# Largest membrane protected by a p-n junction etch stop with rim contact

A pressure sensor membrane is formed by etching p-type silicon away beneath an n layer. The n layer is held at an anodic potential through a contact at the membrane frame. Etching has just reached the n layer over the whole disc, and the exposed face must now passivate.

## Model and conventions

- The membrane is a disc of radius $R$, and $r$ is the distance from its centre. The n layer has uniform sheet resistance $R_s$, and its potential is uniform across its thickness.
- The rim is an equipotential contact. Current enters the layer there and leaves it through the exposed face alone, with uniform density $j_p>0$, the passivation current density.
- $\phi(r)$ is the potential of the layer relative to the electrolyte, whose own potential is uniform.
- A point passivates if $\phi(r)>\phi_p$ while it delivers $j_p$. The rim is held at $\phi(R)=\phi_p+\Delta V$, so $\Delta V>0$ is the potential margin.

The membrane has $R=$ 1.2 mm and the margin is $\Delta V=$ 0.1 V. The model layer has an assumed sheet resistance $R_s=$ 2000 Ω per square and an assumed passivation current density $j_p=$ 0.01 A/cm². The question is whether the centre passivates, and which membrane area sets the limit.

## Wrong attempt

**This attempt contains an error, and its answer is wrong.**

The exposed face draws the total current

$$I=\pi R^2 j_p .$$

This current enters through the circumference $2\pi R$, so the sheet current (current per unit width) at the rim is

$$K(R)=\frac{I}{2\pi R}=\frac{j_pR}{2}.$$

The current crosses the radius $R$, so the drop from rim to centre is

$$\Delta\phi_{\text{wrong}}=R_s\,K(R)\,R=\frac{j_pR_sR^2}{2}.$$

For the sensor this gives 0.144 V, which exceeds the margin. The attempt concludes that the centre stays unpassivated and that the membrane area must be below

$$A_{\text{wrong}}=\frac{2\pi\,\Delta V}{j_pR_s},$$

or 3.14 mm².

## The symptom

Count the current through a circle at half the radius. The attempt uses the sheet current $j_pR/2$ at every $r$, so the current flowing inward through this circle would be

$$2\pi\,\frac{R}{2}\cdot\frac{j_pR}{2}=\frac{\pi j_pR^2}{2}.$$

The face inside the circle draws

$$\pi\left(\frac{R}{2}\right)^2 j_p=\frac{\pi j_pR^2}{4}.$$

For the sensor, 0.226 mA would flow in and 0.113 mA would flow out. Half of the incoming current has nowhere to go, which contradicts charge conservation in the steady state.

## The faulty line

The faulty line is $\Delta\phi_{\text{wrong}}=R_sK(R)R$. The total current and the rim value $K(R)$ are both correct. The error is to carry the rim value along the full radius, although current leaves through the face all the way in.

## Mended derivation

The current that flows inward through the circle of radius $r$ must equal the current drawn by the face inside it:

$$2\pi r\,K(r)=\int_0^r j_p\,2\pi r'\,dr'=\pi r^2j_p .$$

Hence

$$K(r)=\frac{j_pr}{2}.$$

With $K$ counted positive inward, Ohm's law for the sheet reads

$$\frac{d\phi}{dr}=R_sK(r)=\frac{j_pR_s\,r}{2}.$$

Integration from $r$ to the rim gives

$$\phi(r)=\phi(R)-\frac{j_pR_s}{4}\left(R^2-r^2\right).$$

The potential is lowest at the centre, where the drop is

$$\Delta\phi=\phi(R)-\phi(0)=\frac{j_pR_sR^2}{4}.$$

The centre passivates if this drop is smaller than $\Delta V$, and every other point then passivates too. The condition is therefore

$$\boxed{R<\sqrt{\frac{4\,\Delta V}{j_pR_s}}},\qquad A=\pi R^2<A_{\max}=\frac{4\pi\,\Delta V}{j_pR_s}.$$

$A_{\max}$ is the limiting area: at exactly this value the centre sits at $\phi_p$ and fails the strict criterion.

## Size of the error

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Rim-to-centre drop (V) | 0.144 | 0.0720 |
| Limiting radius (mm) | 1 | 1.41 |
| Limiting area (mm²) | 3.14 | 6.28 |

The slip doubles the drop, here an excess of 0.0720 V. It halves the limiting area and divides the limiting radius by $\sqrt2$.

It also reverses the verdict. The sensor membrane has an area of 4.52 mm², which lies above the wrong limit and below the correct one. In the model its centre passivates, with 0.0280 V of the margin left.

The membrane radius $R$ is varied in the plot, which shows the rim-to-centre drop from the wrong attempt and from the mended result at fixed $R_s=$ 2000 Ω per square and $j_p=$ 0.01 A/cm². The wrong curve reaches the margin $\Delta V=$ 0.1 V at 1 mm, the mended one only at 1.41 mm. The sensor radius of 1.2 mm lies between these crossings, so the two curves give opposite verdicts there.

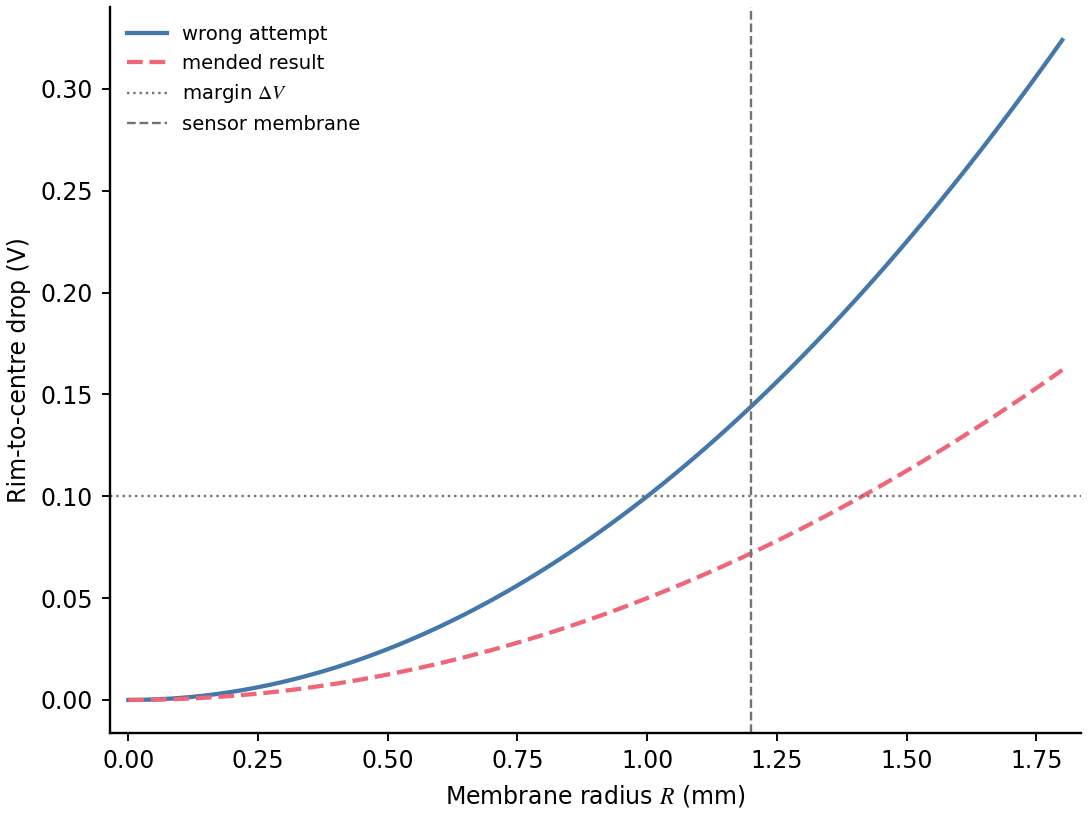

